Dear colleague,

The electrostatic energy of a charged defect in a periodic slab cell does not converge when you add vacuum at fixed cell area. It contains the term $q^2L/(24\varepsilon_0A)$, which grows in proportion to the cell height. I derive this term from Gauss's law, show that its coefficient is independent of the thickness and screening of the layer, and then evaluate it for your WSe₂ cell.

## Premises

I use classical electrostatics in SI units, with vacuum permittivity $\varepsilon_0$ and elementary charge $e>0$.

1. **Cell.** The cell is a right prism of base area $A$ and height $L$, with $-L/2\le z\le L/2$ along the normal. It is repeated in all three directions. The potential $\phi$ has the periodicity of the cell, and the field is $\mathbf E=-\nabla\phi$.

2. **Layer.** The layer occupies $|z|\le t/2$, with $t<L$. It is a linear dielectric with relative permittivities $\varepsilon_\parallel(z)$ in the plane and $\varepsilon(z)$ along the normal, both finite and at least 1. In the vacuum gap both equal 1. The displacement is $\mathbf D=\varepsilon_0(\varepsilon_\parallel E_x,\ \varepsilon_\parallel E_y,\ \varepsilon E_z)$.

3. **Defect.** The defect has a bounded charge density $\rho_d$, confined to the layer, with total charge $q\ne0$ per cell. Its average over the plane is $qf(z)/A$, where $f\ge0$ and $\int f\,dz=1$. The density $\rho_d$, the thickness $t$ and the permittivities of the layer stay fixed when $L$ changes.

4. **Background.** A periodic $\mathbf D$ has no net flux out of the cell, so the cell must be neutral. A uniform background filling the whole cell, gap included, provides the compensation:

$$\nabla\cdot\mathbf D=\rho,\qquad \rho=\rho_d-\frac{q}{AL}.$$

By the uncorrected energy I mean the electrostatic energy per cell of this periodic system,

$$U=\frac12\int_{\rm cell}\rho\,\phi\;dV=\frac12\int_{\rm cell}\mathbf E\cdot\mathbf D\;dV. \tag{1}$$

The second form follows from the first by Gauss's law and integration by parts, since the surface terms on opposite faces cancel. A constant added to $\phi$ leaves $U$ unchanged because the cell is neutral. The results below hold under these four premises.

## Separating the planar average

Let a bar denote the average over the plane at fixed $z$, and write $\mathbf E=\bar{\mathbf E}+\delta\mathbf E$ and $\mathbf D=\bar{\mathbf D}+\delta\mathbf D$. The in-plane components of $\bar{\mathbf E}$ vanish, because they are averages of derivatives of a periodic potential. The permittivities do not vary in the plane, so $\bar D_z=\varepsilon_0\varepsilon\bar E_z$.

Insert this decomposition in (1). Each cross term is a function of $z$ multiplied by a quantity of zero planar average, and it integrates to zero. What remains is

$$U=U_0+U_1,\qquad U_0=\frac{A}{2\varepsilon_0}\int_{-L/2}^{L/2}\frac{\bar D_z^{\,2}}{\varepsilon(z)}\,dz,\qquad U_1=\frac12\int_{\rm cell}\delta\mathbf E\cdot\delta\mathbf D\;dV. \tag{2}$$

I call $U_0$ the planar-averaged energy. The integrand of $U_1$ is a sum of squares with positive coefficients, so $U_1\ge0$ and $U\ge U_0$. The lateral structure of the defect charge therefore cannot cancel a divergence of $U_0$.

## Solving the one-dimensional problem

Average Gauss's law over the plane. The in-plane derivatives drop out by periodicity, leaving

$$\frac{d\bar D_z}{dz}=\frac qA\left[f(z)-\frac1L\right].$$

Let $F(z)=\int_{-L/2}^{z}f(z')\,dz'$ be the fraction of the defect charge lying below $z$. One integration gives

$$\bar D_z=\frac qA\,[h(z)+d],\qquad h(z)=F(z)-\frac12-\frac zL, \tag{3}$$

with a dimensionless constant $d$. Since $h(\pm L/2)=0$, this displacement is periodic for any $d$.

The periodicity of the potential fixes $d$, for it requires $\int\bar E_z\,dz=0$ over one cell height. With the abbreviations

$$I_k=\int_{-L/2}^{L/2}\frac{h(z)^k}{\varepsilon(z)}\,dz,\qquad k=0,1,2,$$

this condition reads $I_1+dI_0=0$, so $d=-I_1/I_0$. Now insert (3) in (2). Expanding the square gives $I_2+2dI_1+d^2I_0$ for the integral, and hence

$$U_0=\frac{q^2}{2\varepsilon_0A}\int_{-L/2}^{L/2}\frac{(h+d)^2}{\varepsilon}\,dz=\frac{q^2}{2\varepsilon_0A}\left(I_2-\frac{I_1^2}{I_0}\right). \tag{4}$$

## The thin sheet

First let $t\to0$ in (4). The integrands are bounded, so the interior of the layer drops out. Outside it $\varepsilon=1$ and $F$ is a unit step, which gives $h=\tfrac12\operatorname{sgn}z-z/L$. This function is odd, so $I_1=0$, while

$$I_2=2\int_0^{L/2}\left(\frac12-\frac zL\right)^2dz=\frac{L}{12}.$$

Equation (4) becomes

$$\boxed{U_0=\frac{q^2L}{24\,\varepsilon_0A}=sL},\qquad s\equiv\frac{q^2}{24\,\varepsilon_0A}. \tag{5}$$

You can read the origin of the growth from (3). Next to the sheet the averaged field has magnitude $E_s=|q|/(2\varepsilon_0A)$, whatever the height of the cell. It falls linearly to zero at the middle of the gap, so its mean square is $E_s^2/3$. The mean energy density $\varepsilon_0E_s^2/6$ is thus independent of $L$, and multiplying it by the volume $AL$ reproduces (5). Added vacuum is added volume filled with the same mean energy density.

A Fourier series confirms the coefficient. At the wave numbers $G_n=2\pi n/L$ with integer $n\ne0$, the sheet has density components $\rho_n=q/(AL)$, and the background cancels the component with $n=0$. Poisson's equation gives $\phi_n=\rho_n/(\varepsilon_0G_n^2)$. The first form of (1) then yields

$$U_0=\frac{AL}{2}\sum_{n\ne0}\frac{\rho_n^2}{\varepsilon_0G_n^2}=\frac{q^2L}{4\pi^2\varepsilon_0A}\sum_{n=1}^{\infty}\frac1{n^2}=\frac{q^2L}{24\,\varepsilon_0A},$$

where I used Euler's sum $\sum_{n\ge1}n^{-2}=\pi^2/6$.

## A layer of finite thickness

Now keep $t$ finite and allow any profiles $f(z)$ and $\varepsilon(z)$ that satisfy the premises, including a charge displaced toward one face. In the gap $F$ is still 0 below the layer and 1 above it, so $h$ is the same odd function as for the sheet. Therefore

$$\int_{\rm gap}h\,dz=0,\qquad \int_{\rm gap}h^2\,dz=2\int_{t/2}^{L/2}\left(\frac12-\frac zL\right)^2dz=\frac{(L-t)^3}{12L^2}. \tag{6}$$

For a lower bound, use the first form of (4). By (6) the gap contributes $(L-t)^3/(12L^2)+d^2(L-t)$ to the integral. Dropping the term in $d^2$ and the contribution of the layer, neither of which is negative, cannot increase the result.

For an upper bound, use the second form of (4) and drop $-I_1^2/I_0$, which is not positive. Inside the layer $0\le F\le1$ and $|z|/L<1/2$, so $|h|<1$. Since $\varepsilon\ge1$, the layer contributes at most $t$ to $I_2$.

The prefactor in (4) equals $12s$, so the two bounds are

$$s\,\frac{(L-t)^3}{L^2}\;\le\;U_0\;\le\;s\left[\frac{(L-t)^3}{L^2}+12t\right]. \tag{7}$$

For $L>t$ the quantity $(L-t)^3/L^2=L-3t+t^2(3L-t)/L^2$ lies between $L-3t$ and $L$. It follows that

$$-3st\;\le\;U_0-sL\;\le\;12st. \tag{8}$$

Neither bound in (8) depends on $L$. The planar-averaged energy is therefore $sL$ plus a bounded remainder, and $U_0/L\to s$ as $L\to\infty$. The thickness, the charge profile and the permittivity enter the remainder and leave the coefficient $s$ unchanged. Because $U\ge U_0\ge s(L-3t)$, **the uncorrected energy diverges when vacuum is added at fixed area**.

The remainder has a closed form when the charge is spread uniformly through the thickness, $f=1/t$, and $\varepsilon$ is constant in the layer. There $F=\tfrac12+z/t$ and $h=z(1/t-1/L)$. Again $h$ is odd and $I_1=0$, and the layer contributes $t(1-t/L)^2/(12\varepsilon)$ to $I_2$. Adding the gap contribution (6) gives

$$U_0=s\left(1-\frac tL\right)^2\left(L-t+\frac t\varepsilon\right),\qquad \lim_{L\to\infty}(U_0-sL)=-s\,t\left(3-\frac1\varepsilon\right). \tag{9}$$

## Consequences for your comparison

A neutral defect, represented by $\rho_d=0$, has $U=0$. The energy needed to charge it, with the electrons exchanged with a reservoir of fixed energy, contains $U$ and diverges with it. A series of uncorrected calculations at fixed $A$ and increasing $L$ therefore has no finite limit to compare with your measured ionization energy. Since $s\propto q^2$, the drift is upward for both signs of the charge, and its slope is four times as large for a doubly charged defect as for a singly charged one.

The way the cell is enlarged also matters. If you multiply both lateral lengths and the height by a factor $\lambda$ at fixed $t$, then $s$ falls as $\lambda^{-2}$ and $sL$ as $\lambda^{-1}$, so (8) sends $U_0$ to zero. If instead you increase $L$ in proportion to $A$, then $sL$ stays constant while $st\to0$, and $U_0$ tends to that constant. Making all three dimensions large is thus not sufficient to remove the term: the ratio $L/A$ must tend to zero.

## A charged antisite in WSe₂

Take one antisite in a 10 × 10 monolayer cell of height 5 nm, with an assumed charge state $q/e$ = −1. The compiled lattice constants of bulk 2H-WSe₂ at 300 K, listed in arXiv:1605.07067, are $a$ = 3.282 Å and $c$ = 12.96 Å. I assume that the monolayer has the bulk value of $a$. A hexagonal cell with $N$ primitive cells along each side has area $A=(\sqrt3/2)(Na)^2$, here 9.33 nm².

Equation (5) then gives a slope $s$ of **0.0808 eV per nanometre** of cell height. At the height of your cell, the linear term $sL$ is **0.404 eV**.

For the remainder I use a model layer with an assumed thickness $t=c/2$ = 0.648 nm, an assumed normal permittivity $\varepsilon$ = 6, and an assumed uniform charge profile across the thickness. The last three columns of the table are results of this model.

| $L$ (nm) | $sL$ (eV) | Lower bound in (7) (eV) | $U_0$ from (9) (eV) | $U_0-sL$ (eV) |
|---|---|---|---|---|
| 5 | 0.404 | 0.266 | 0.273 | -0.131 |
| 10 | 0.808 | 0.661 | 0.669 | -0.140 |
| 20 | 1.616 | 1.464 | 1.473 | -0.144 |
| 40 | 3.233 | 3.078 | 3.087 | -0.146 |

Raising the height from 5 nm to 10 nm increases the planar-averaged energy of the model by 0.396 eV. As you add more vacuum, the remainder in the last column approaches -0.148 eV, while the linear term keeps growing by 80.8 meV for each added nanometre.

The energy $U_0$ from (9) never levels off as the height $L$ grows: it becomes parallel to the line $sL$ and stays a bounded distance below it. The figure shows both quantities for your 10 × 10 cell and for a 20 × 20 cell, with $q/e$ = −1, $t$ = 0.648 nm and $\varepsilon$ = 6 held fixed. Doubling the lateral lengths divides the slope by four but does not remove the growth.

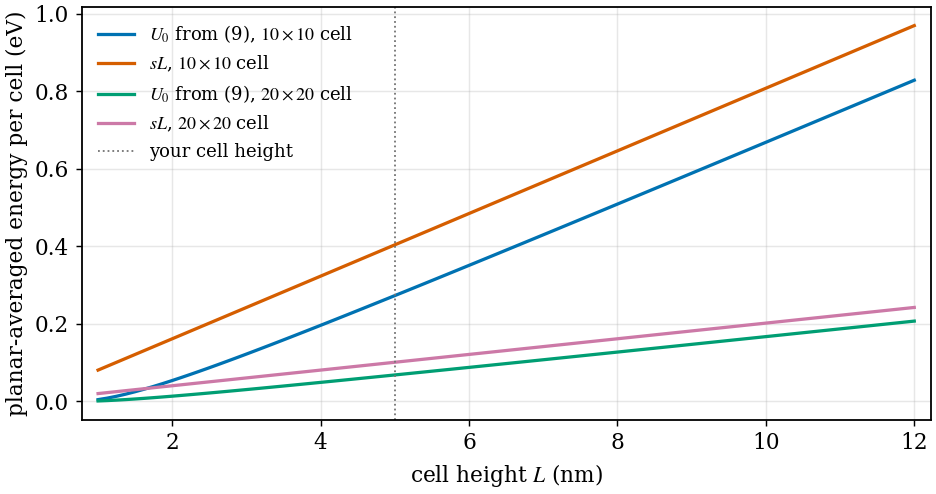

